# Rigid flat wafer on a thick pad: edge singularity and rim load

A rigid flat disc of radius $R$, pressed without a retaining ring onto a very thick elastic pad with mean pressure $p_m$, has the contact pressure

$$p(r)=\frac{p_m}{2}\,\frac{1}{\sqrt{1-r^2/R^2}},\qquad 0\le r<R .$$

The centre carries $p_m/2$, the pressure grows without bound towards the rim, and the part of the face outside radius $a$ carries the fraction $\sqrt{1-a^2/R^2}$ of the load. The derivation below obtains the load fraction first and the pressure from it by one differentiation.

## Premises and conventions

1. **Wafer.** The wafer is a rigid disc with a flat face of radius $R$. The total force $F$ acts along its axis, and the face stays parallel to the undeformed pad surface. The mean pressure is $p_m=F/(\pi R^2)$.
2. **Pad.** The pad is a homogeneous, isotropic, linearly elastic half-space with Young's modulus $E$ and Poisson's ratio $\nu$. Displacements are small and vanish far from the contact. We write $E^*=E/(1-\nu^2)$.
3. **Contact.** The whole face touches the pad. The contact transmits a normal pressure $p\ge 0$ and no shear traction.
4. **No ring.** The pad surface outside the disc is free of traction.
5. **Sign.** The normal surface displacement $u$ is positive into the pad.

A rigid, flat, untilted face pushes every pad point beneath it down by the same depth $\delta$. The task is therefore to find the pressure $p$ on the disc that satisfies

$$u=\delta \ \text{ for } r<R,\qquad \int_{r<R}p\,dA=F .$$

## Step 1: displacement as a sum over chords

Boussinesq's solution for a normal point force $P$ on an elastic half-space gives the surface displacement $P/(\pi E^*\ell)$ at distance $\ell$ from the force. The pad is linear, so the displacements of all the area elements add:

$$u(\mathbf x)=\frac{1}{\pi E^*}\int_{r'<R}\frac{p(\mathbf x')}{|\mathbf x-\mathbf x'|}\,dA' .$$

Take a field point $\mathbf x$ inside the disc and use polar coordinates $(\ell,\varphi)$ centred on that point, not on the disc. The area element is $dA'=\ell\,d\ell\,d\varphi$. Its factor $\ell$ cancels the $1/\ell$ of the kernel:

$$u(\mathbf x)=\frac{1}{\pi E^*}\int_0^{2\pi}d\varphi\int_0^{\ell_{\max}(\varphi)}p\,d\ell .$$

The inner integral runs along a straight ray from $\mathbf x$ to the rim. The rays at $\varphi$ and $\varphi+\pi$ together form one full chord of the disc through $\mathbf x$. Pairing them halves the range of $\varphi$:

$$u(\mathbf x)=\frac{1}{\pi E^*}\int_0^{\pi}J\,d\varphi ,$$

where $J$ is the integral of $p$ along the full chord in direction $\varphi$.

This form shows a sufficient condition for a flat indentation. If $J$ has the same value $N$ on every chord of the disc, then every interior point has

$$u=\frac{1}{\pi E^*}\,\pi N=\frac{N}{E^*},$$

which does not depend on $\mathbf x$. We now look for an axisymmetric pressure with this property. Step 5 proves that no other admissible pressure has been missed.

## Step 2: the chord condition as an integral equation

Consider a chord whose shortest distance from the disc centre is $q$, with $0\le q<R$. Let $y$ be the position along the chord, measured from its midpoint. Then $r^2=q^2+y^2$, and on the half with $y>0$

$$dy=\frac{r\,dr}{\sqrt{r^2-q^2}} .$$

The two halves of the chord contribute equally because $p$ depends on $r$ alone. The condition $J=N$ becomes

$$2\int_q^R\frac{p(r)\,r\,dr}{\sqrt{r^2-q^2}}=N\qquad\text{for every } 0\le q<R .$$

This is an Abel integral equation for $p$ with a constant right-hand side.

## Step 3: the load outside a given radius

Choose a radius $a$ with $0\le a<R$. Multiply both sides of the chord condition by $q/\sqrt{q^2-a^2}$ and integrate over $q$ from $a$ to $R$.

**Right-hand side.** The integrand is the derivative of $N\sqrt{q^2-a^2}$, so

$$N\int_a^R\frac{q\,dq}{\sqrt{q^2-a^2}}=N\sqrt{R^2-a^2}.$$

**Left-hand side.** The double integral covers the region $a\le q\le r\le R$. Its integrand is non-negative, so Tonelli's theorem allows the order of integration to be exchanged:

$$2\int_a^R p(r)\,r\left[\int_a^r\frac{q\,dq}{\sqrt{q^2-a^2}\,\sqrt{r^2-q^2}}\right]dr .$$

For the bracket, substitute $q^2=a^2\cos^2\theta+r^2\sin^2\theta$ with $0\le\theta\le\pi/2$. The three ingredients become

$$\begin{aligned}
q\,dq&=(r^2-a^2)\sin\theta\cos\theta\,d\theta,\\
\sqrt{q^2-a^2}&=\sqrt{r^2-a^2}\,\sin\theta,\\
\sqrt{r^2-q^2}&=\sqrt{r^2-a^2}\,\cos\theta .
\end{aligned}$$

Everything cancels except $d\theta$, and the bracket equals $\pi/2$ for every $r>a$. The left-hand side is therefore $\pi\int_a^R p\,r\,dr$.

**Result.** Let $W(a)$ be the load carried outside radius $a$. Equating the two sides and multiplying by 2 gives

$$W(a)=2\pi\int_a^R p(r)\,r\,dr=2N\sqrt{R^2-a^2}.$$

At $a=0$ this is the total load, so $F=2NR$ and $N=F/(2R)$. Division by $F$ gives the rim load fraction

$$\boxed{\,f(a)=\frac{W(a)}{F}=\sqrt{1-\frac{a^2}{R^2}}\,}$$

The elastic constants have dropped out. Within the premises, the load distribution depends on geometry alone.

## Step 4: the pressure and the depth

Differentiate $W(a)$ with respect to its lower limit, for $0<a<R$ and $p$ continuous there:

$$-2\pi a\,p(a)=\frac{d}{da}\left(2N\sqrt{R^2-a^2}\right)=-\frac{2Na}{\sqrt{R^2-a^2}} .$$

Dividing by $-2\pi a$ and renaming $a$ as $r$ gives

$$p(r)=\frac{N}{\pi\sqrt{R^2-r^2}} .$$

With $N=F/(2R)=\pi R\,p_m/2$ this becomes

$$\boxed{\,p(r)=\frac{p_m}{2}\,\frac{1}{\sqrt{1-r^2/R^2}}\,}$$

The value at the centre follows by continuity and is $p_m/2$.

This pressure was obtained by assuming that the chord condition has a solution, so the condition must be checked. Inserting $p$ into the chord integral gives

$$2\int_q^R\frac{N}{\pi\sqrt{R^2-r^2}}\,\frac{r\,dr}{\sqrt{r^2-q^2}}=\frac{2N}{\pi}\cdot\frac{\pi}{2}=N .$$

The integral is the bracket of Step 3 with its variables renamed. The chord condition holds for every $q$, the indentation is flat, and $p$ is positive over the whole face, as full contact requires.

The depth follows from Step 1:

$$\delta=\frac{N}{E^*}=\frac{F}{2RE^*}=\frac{\pi p_m R}{2E^*} .$$

The pad stiffness sets the depth and leaves the shape of $p(r)$ unchanged.

## Step 5: no other pressure does the job

Suppose that two non-negative integrable pressures $p_1$ and $p_2$ carry the same load $F$ and produce uniform depths $\delta_1$ and $\delta_2$ under the disc. Let $g=p_1-p_2$. Define

$$Q=\iint\frac{g(\mathbf x)\,g(\mathbf x')}{|\mathbf x-\mathbf x'|}\,dA\,dA' .$$

This integral converges absolutely, because each product of pressures contributes a finite amount. For example, the term with $p_1(\mathbf x)p_2(\mathbf x')$ equals $\pi E^*\delta_2F$.

The displacement difference is the constant $\delta_1-\delta_2$ on the disc. Hence

$$Q=\pi E^*(\delta_1-\delta_2)\int g\,dA=0,$$

since both pressures carry the same load.

On the other hand, $Q$ can be written as an integral of a non-negative quantity. Start from

$$\frac1\ell=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2\ell^2}\,dt .$$

The two-dimensional Fourier transform of $e^{-t^2\ell^2}$ is $(\pi/t^2)\,e^{-k^2/(4t^2)}$. With $w=1/t$, the sum over all these Gaussians is

$$\frac{2}{\sqrt\pi}\int_0^\infty\frac{\pi}{t^2}\,e^{-k^2/(4t^2)}\,dt
=2\sqrt\pi\int_0^\infty e^{-k^2w^2/4}\,dw=\frac{2\pi}{k} .$$

Let $\hat g(\mathbf k)=\int g(\mathbf x)\,e^{-i\mathbf k\cdot\mathbf x}\,dA$. Then

$$Q=\int\frac{d^2k}{(2\pi)^2}\,\frac{2\pi}{k}\,|\hat g(\mathbf k)|^2 .$$

Absolute convergence permits the exchange of integrals in real space, and non-negativity permits it in Fourier space. Since $Q=0$ and the weight $2\pi/k$ is positive, $\hat g$ vanishes. The two pressures therefore agree, apart from possible differences on a set of zero area. The pressure of Step 4 is the solution of the stated contact problem.

## Reading the result near the rim

Let $x=R-r$ be the distance inward from the rim. Then

$$1-\frac{r^2}{R^2}=\frac{x}{R}\left(2-\frac{x}{R}\right).$$

As $x\to0$, the leading forms of the pressure and of the load fraction in a rim strip of width $x$ are

$$p\simeq\frac{p_m}{2}\sqrt{\frac{R}{2x}},\qquad f\simeq\sqrt{\frac{2x}{R}} .$$

The pressure diverges as $x^{-1/2}$, while the load in the strip tends to zero as $x^{1/2}$. The singularity is integrable: the local pressure has no upper bound, but the rim carries a finite load.

The two boxed results also combine into

$$p(a)\,f(a)=\frac{p_m}{2} .$$

Setting $f=1/2$ gives $p=p_m$. The circle on which the local pressure equals the mean pressure is thus the circle outside which half the load is carried. Its radius is $a=\sqrt3\,R/2$.

The local pressure $p/p_m$ is plotted against $r/R$, together with its leading form near the rim; in these units the curves are the same for every $R$ and $p_m$. The full result starts at 1/2 in the centre, rises slowly over the inner part of the face, and climbs steeply after crossing the mean pressure at $r=\sqrt3\,R/2$. The leading form lies below it and merges with it towards the rim.

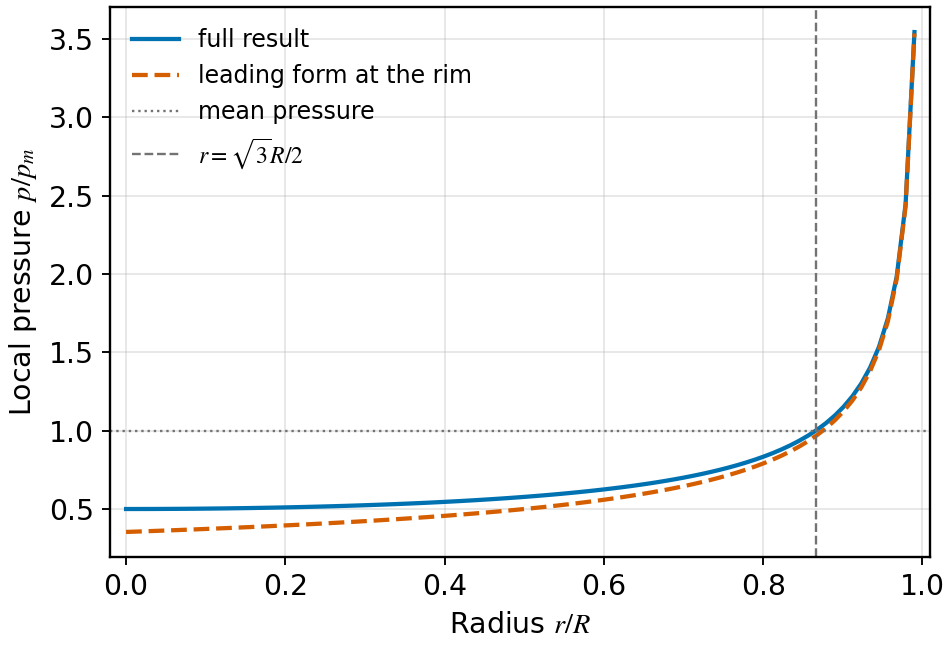

## Zone averages and removal rate

The annulus $a<r<R$ occupies the area fraction $1-a^2/R^2=f^2$ and carries the load fraction $f$. The inner disc has area fraction $1-f^2$ and load fraction $1-f$. Dividing load by area gives the mean pressures of the two zones, for $0<a<R$:

$$\bar p_{\rm rim}=\frac{p_m}{f},\qquad
\bar p_{\rm in}=p_m\frac{1-f}{1-f^2}=\frac{p_m}{1+f} .$$

Now add two premises about polishing. First, the local removal rate follows Preston's law $\dot h=k_P\,p\,v$, with the same coefficient $k_P$ everywhere on the face. Second, wafer and platen rotate in the same sense with equal angular velocity $\boldsymbol\omega$ about parallel axes through $\mathbf c_w$ and $\mathbf c_p$. The relative velocity at a point $\mathbf x$ is

$$\boldsymbol\omega\times(\mathbf x-\mathbf c_w)-\boldsymbol\omega\times(\mathbf x-\mathbf c_p)=\boldsymbol\omega\times(\mathbf c_p-\mathbf c_w),$$

so the sliding speed $v$ is the same at every point. The removal rate is then proportional to the local pressure. While the face is still flat, the centre is removed at half the area-averaged rate, and the mean rates of the two zones have the ratio

$$\frac{\bar p_{\rm rim}}{\bar p_{\rm in}}=\frac{1+f}{f} .$$

## Numerical illustration: a fused silica test piece on a felt pad

Consider a fused silica disc of diameter 20 mm, pressed onto a felt pad with a mean pressure of 20 kPa. The model treats the disc as rigid and the pad as an elastic half-space. The pad has an assumed Young's modulus of 10 MPa and an assumed Poisson's ratio of 0.2. We ask for the load on the outer 1 mm of the face.

The radius is $R=$ 10 mm, and the rim zone begins at $a=$ 9 mm. The total load is $F=\pi R^2p_m=$ 6.28 N. The load fraction follows from $f=\sqrt{1-a^2/R^2}$, and the remaining entries follow from the formulas above.

| Quantity | Formula | Value |
|---|---|---|
| Area fraction of the rim zone | $f^2$ | 0.190 |
| Load fraction of the rim zone | $f$ | 0.436 |
| Load on the rim zone | $fF$ | 2.74 N |
| Pressure at the centre | $p_m/2$ | 10 kPa |
| Pressure at radius $a$ | $p_m/(2f)$ | 22.9 kPa |
| Mean pressure of the rim zone | $p_m/f$ | 45.9 kPa |
| Mean pressure of the inner disc | $p_m/(1+f)$ | 13.9 kPa |
| Width of the strip carrying half the load | $(1-\sqrt3/2)R$ | 1.34 mm |
| Indentation depth | $\pi p_mR/(2E^*)$ | 0.0302 mm |

The rim zone has 19 % of the area and carries 43.6 % of the load. Under the two polishing premises, its mean initial removal rate is 3.29 times that of the inner disc. The indentation depth rests on the assumed pad constants; the pressures and load fractions do not depend on them.